# Level lowering by penetration into a finite barrier

## The model

An electron gas sits in GaN at an interface with AlN. Let $z$ point from the interface, $z=0$, into the GaN well. The model potential for an electron is

$$V(z)=\begin{cases} eFz, & z>0 \ \text{(well, mass } m_w)\\ V_0, & z<0\ \text{(barrier, mass } m_b)\end{cases}$$

with $e>0$ and $F>0$. The field $F$ is held fixed when $V_0$ changes, the barrier is flat, and the in-plane wavevector is zero. The envelope function $\psi$ obeys the BenDaniel–Duke equation

$$-\frac{\hbar^2}{2}\frac{d}{dz}\!\left(\frac{1}{m(z)}\frac{d\psi}{dz}\right)+V(z)\psi=E\psi ,$$

so $\psi$ and $\psi'/m$ are continuous at $z=0$. The levels $n=1,2,\dots$ considered have $E_n<V_0$. Their hard-wall values, for $V_0\to\infty$, are called $E_n^\infty$.

Define

$$\kappa=\frac{\sqrt{2m_bV_0}}{\hbar},\qquad \delta=\frac{m_b}{m_w\kappa},\qquad \mu=\frac{m_w}{m_b}.$$

The claim, for large $V_0$ at fixed $n$, $F$ and masses, is

$$\boxed{E_n=E_n^\infty-eF\delta+O(V_0^{-3/2})}$$

Since $\delta\propto V_0^{-1/2}$, all levels drop equally to first order in $\delta$, and their spacings are unchanged to that order.

## Route 1: match the wave functions

In the barrier the decaying solution is $\psi\propto e^{\kappa_E z}$, with $\kappa_E=\sqrt{2m_b(V_0-E)}/\hbar$.

**Predict:** extend the tangent to the well function at $z=0^+$ back into the barrier. Where does it reach zero?

Continuity of $\psi'/m$ gives $\psi'(0^+)/m_w=\kappa_E\psi(0)/m_b$, hence

$$\frac{\psi(0)}{\psi'(0^+)}=\frac{m_b}{m_w\kappa_E}\equiv\delta_E .$$

The tangent reaches zero at $z=-\delta_E$. To first order, the well function is that of a hard wall at $-\delta$.

**Predict:** what does moving the wall do to the levels of a linear ramp?

The ramp starting at $-\delta$ has the same slope, but its lowest point lies at $-eF\delta$. Every level therefore moves by $-eF\delta$.

To find the order of the next correction, introduce

$$\ell=\left(\frac{\hbar^2}{2m_weF}\right)^{1/3},\qquad \varepsilon=\frac{E}{eF\ell},\qquad d=\frac{\delta}{\ell}.$$

The well solution that decays at large $z$ is $\mathrm{Ai}(z/\ell-\varepsilon)$. Matching gives

$$\mathrm{Ai}(-\varepsilon)=\frac{\delta_E}{\ell}\,\mathrm{Ai}'(-\varepsilon).$$

Let $-a_n$ be the $n$th zero of $\mathrm{Ai}$, so that $E_n^\infty=eF\ell a_n$, and write $\varepsilon=a_n-s$.

**Predict:** does the expansion of $\mathrm{Ai}$ about its zero contain an $s^2$ term?

It does not, because $\mathrm{Ai}''(x)=x\,\mathrm{Ai}(x)$ vanishes there. The third derivative at the zero is $-a_n\mathrm{Ai}'(-a_n)$. Dividing the matching condition by $\mathrm{Ai}'(-a_n)$ yields

$$s-\frac{a_ns^3}{6}+O(s^4)=\frac{\delta_E}{\ell}\left[1-\frac{a_ns^2}{2}+O(s^3)\right].$$

The decay constant also depends on energy. From the definitions, $E/V_0=\mu d^2\varepsilon$, so

$$\frac{\delta_E}{\ell}=\frac{d}{\sqrt{1-\mu d^2\varepsilon}}=d+\frac{\mu a_n}{2}d^3+O(d^4).$$

Solving order by order,

$$s=d+a_n\left(\frac{\mu}{2}-\frac13\right)d^3+O(d^4).$$

Since $E_n=eF\ell(a_n-s)$, the first term is the claimed drop $eF\delta$. There is no second-order term, and the dependence on $n$ enters at third order.

## Route 2: follow the energy as the barrier grows

This route uses neither Airy functions nor a displaced wall. Let the barrier height be a variable $V$, and let $\psi$ be real and normalised.

**Predict:** how fast does a level rise when the barrier is raised?

The Hellmann–Feynman theorem gives

$$\frac{dE_n}{dV}=P_b,\qquad P_b=\int_{-\infty}^0\psi^2\,dz=\frac{\psi(0)^2}{2\kappa_E},$$

where $\kappa_E$ is now evaluated at height $V$. To find $\psi(0)^2$, multiply the well equation by $2\psi'$ and integrate from $0$ to $\infty$. Integration by parts gives

$$\frac{\hbar^2}{2m_w}\psi'(0^+)^2+E\,\psi(0)^2=eF(1-P_b).$$

The interface condition turns the first term into $\mu(V-E)\psi(0)^2$. Substituting $\psi(0)^2=2\kappa_EP_b$ and solving,

$$P_b=\frac{eF}{eF+2\kappa_E\left[\mu(V-E)+E\right]}.$$

No expansion has been used up to this point.

**Predict:** which part of the denominator dominates for a high barrier?

The potential is nowhere negative and $E_n$ rises with $V$, so $0\le E_n\le E_n^\infty$. The dominant part is $2\mu\kappa_V V$, with $\kappa_V=\sqrt{2m_bV}/\hbar$. Expanding,

$$P_b=\frac{eF}{2\mu\kappa_VV}\left[1+\left(\frac32-\frac1\mu\right)\frac{E_n^\infty}{V}+O(V^{-3/2})\right].$$

Now integrate from $V_0$ to infinity, where the level reaches $E_n^\infty$:

$$E_n^\infty-E_n(V_0)=\int_{V_0}^{\infty}P_b\,dV
=eF\delta\left[1+\frac13\left(\frac32-\frac1\mu\right)\frac{E_n^\infty}{V_0}+O(V_0^{-3/2})\right].$$

The leading term is again $eF\delta$. Inserting $E_n^\infty/V_0=\mu a_nd^2$ turns the correction into $eF\delta\,a_n(\mu/2-1/3)d^2$, the third-order term of Route 1.

## Numbers for a GaN/AlN model

Take an assumed barrier height of 1.8 eV and assumed masses $m_w=$ 0.2 $m_e$ and $m_b=$ 0.4 $m_e$, with $m_e$ the free-electron mass. The field comes from an assumed net fixed positive charge at the interface, of 3 × 10¹² elementary charges per cm². The charge of the mobile electrons is left out, and the compensating charge lies beyond the reach of the bound states. With zero field in the barrier, Gauss's law gives $F=eN/(\varepsilon_r\varepsilon_0)$, where $N$ is the areal number density of this charge. The compiled static dielectric constant of GaN along $c$ is $\varepsilon_r=$ 10.4 (300 K, Ioffe Institute).

Then $eF=$ 52.2 meV/nm and $\delta=$ 0.460 nm.

**Predict:** multiply the two before reading on.

The first-order drop is $eF\delta=$ 24.0 meV. Solving the full matching condition numerically gives:

| $n$ | $E_n^\infty$ (meV) | $E_n$ (meV) | Drop (meV) |
|---|---|---|---|
| 1 | 187.9 | 164.3 | 23.6 |
| 2 | 328.5 | 305.1 | 23.4 |
| 3 | 443.7 | 420.4 | 23.2 |

The three drops agree with $eF\delta$ to within one twentieth. They decrease with $n$, as the third-order term requires for $\mu<2/3$. The spacing $E_2-E_1$ changes from 140.6 meV for the hard wall to 140.9 meV.

The plot below shows the drop $E_n^\infty-E_n$ from the full matching condition, divided by $eF\delta$, as the barrier height varies at fixed $eF=$ 52.2 meV/nm, $m_w=$ 0.2 $m_e$ and $m_b=$ 0.4 $m_e$. All three ratios lie below the first-order value and approach it as the barrier grows. The deviation is larger for higher $n$.

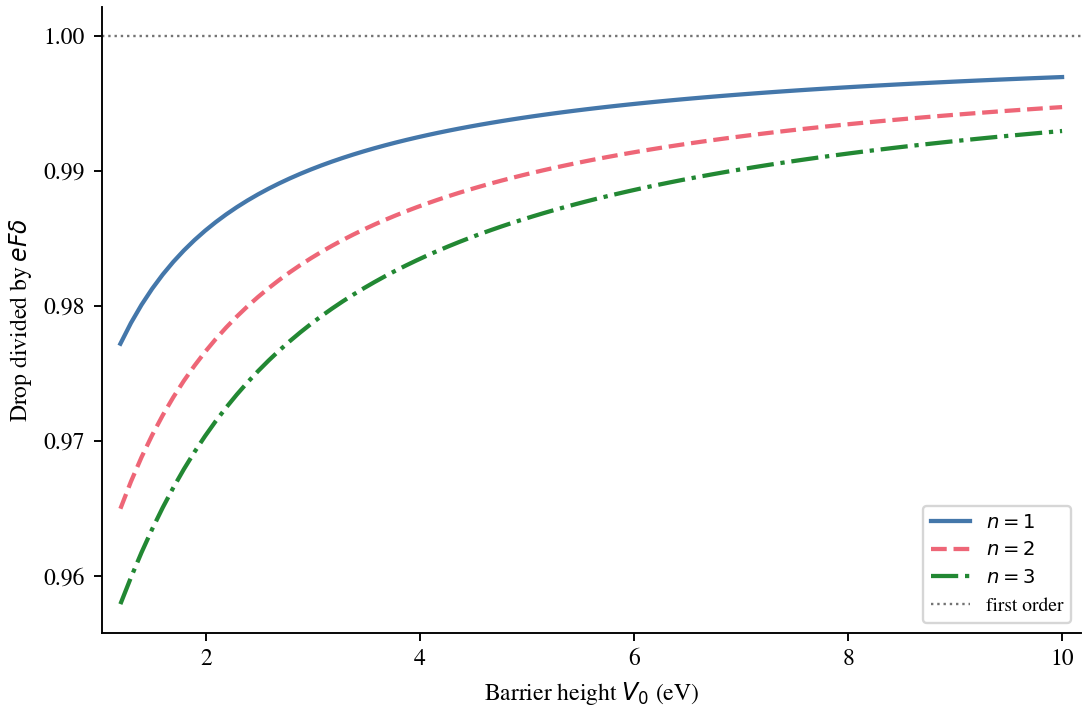

## What each route assumes

**Both routes** assume the BenDaniel–Duke interface condition, a flat barrier, a fixed linear ramp in the well, and a barrier high compared with the level considered.

**Route 1** assumes that $\delta/\ell$ is small enough to expand the well function about its hard-wall zero. The equal drop follows because displacing a linear ramp adds a constant to its potential.

**Route 2** assumes that the level varies differentiably with $V$ and tends to $E_n^\infty$ as $V\to\infty$. The equal drop follows because the force in the well has the same magnitude $eF$ everywhere.

**Predict:** what replaces $eF\delta$ if the ramp becomes a smooth, non-negative confining potential $U(z)$ with $U(0)=0$?

In the integration by parts, $eF(1-P_b)$ becomes $\int_0^\infty U'\psi^2\,dz$. If this integral tends to its hard-wall value $\langle U'\rangle_n$ as $V\to\infty$, the same leading-order integration gives

$$E_n^\infty-E_n\simeq\delta\,\langle U'\rangle_n .$$

The drop is then common to all levels when $\langle U'\rangle_n$ is the same for all of them. The linear ramp meets this condition with $\langle U'\rangle_n=eF$.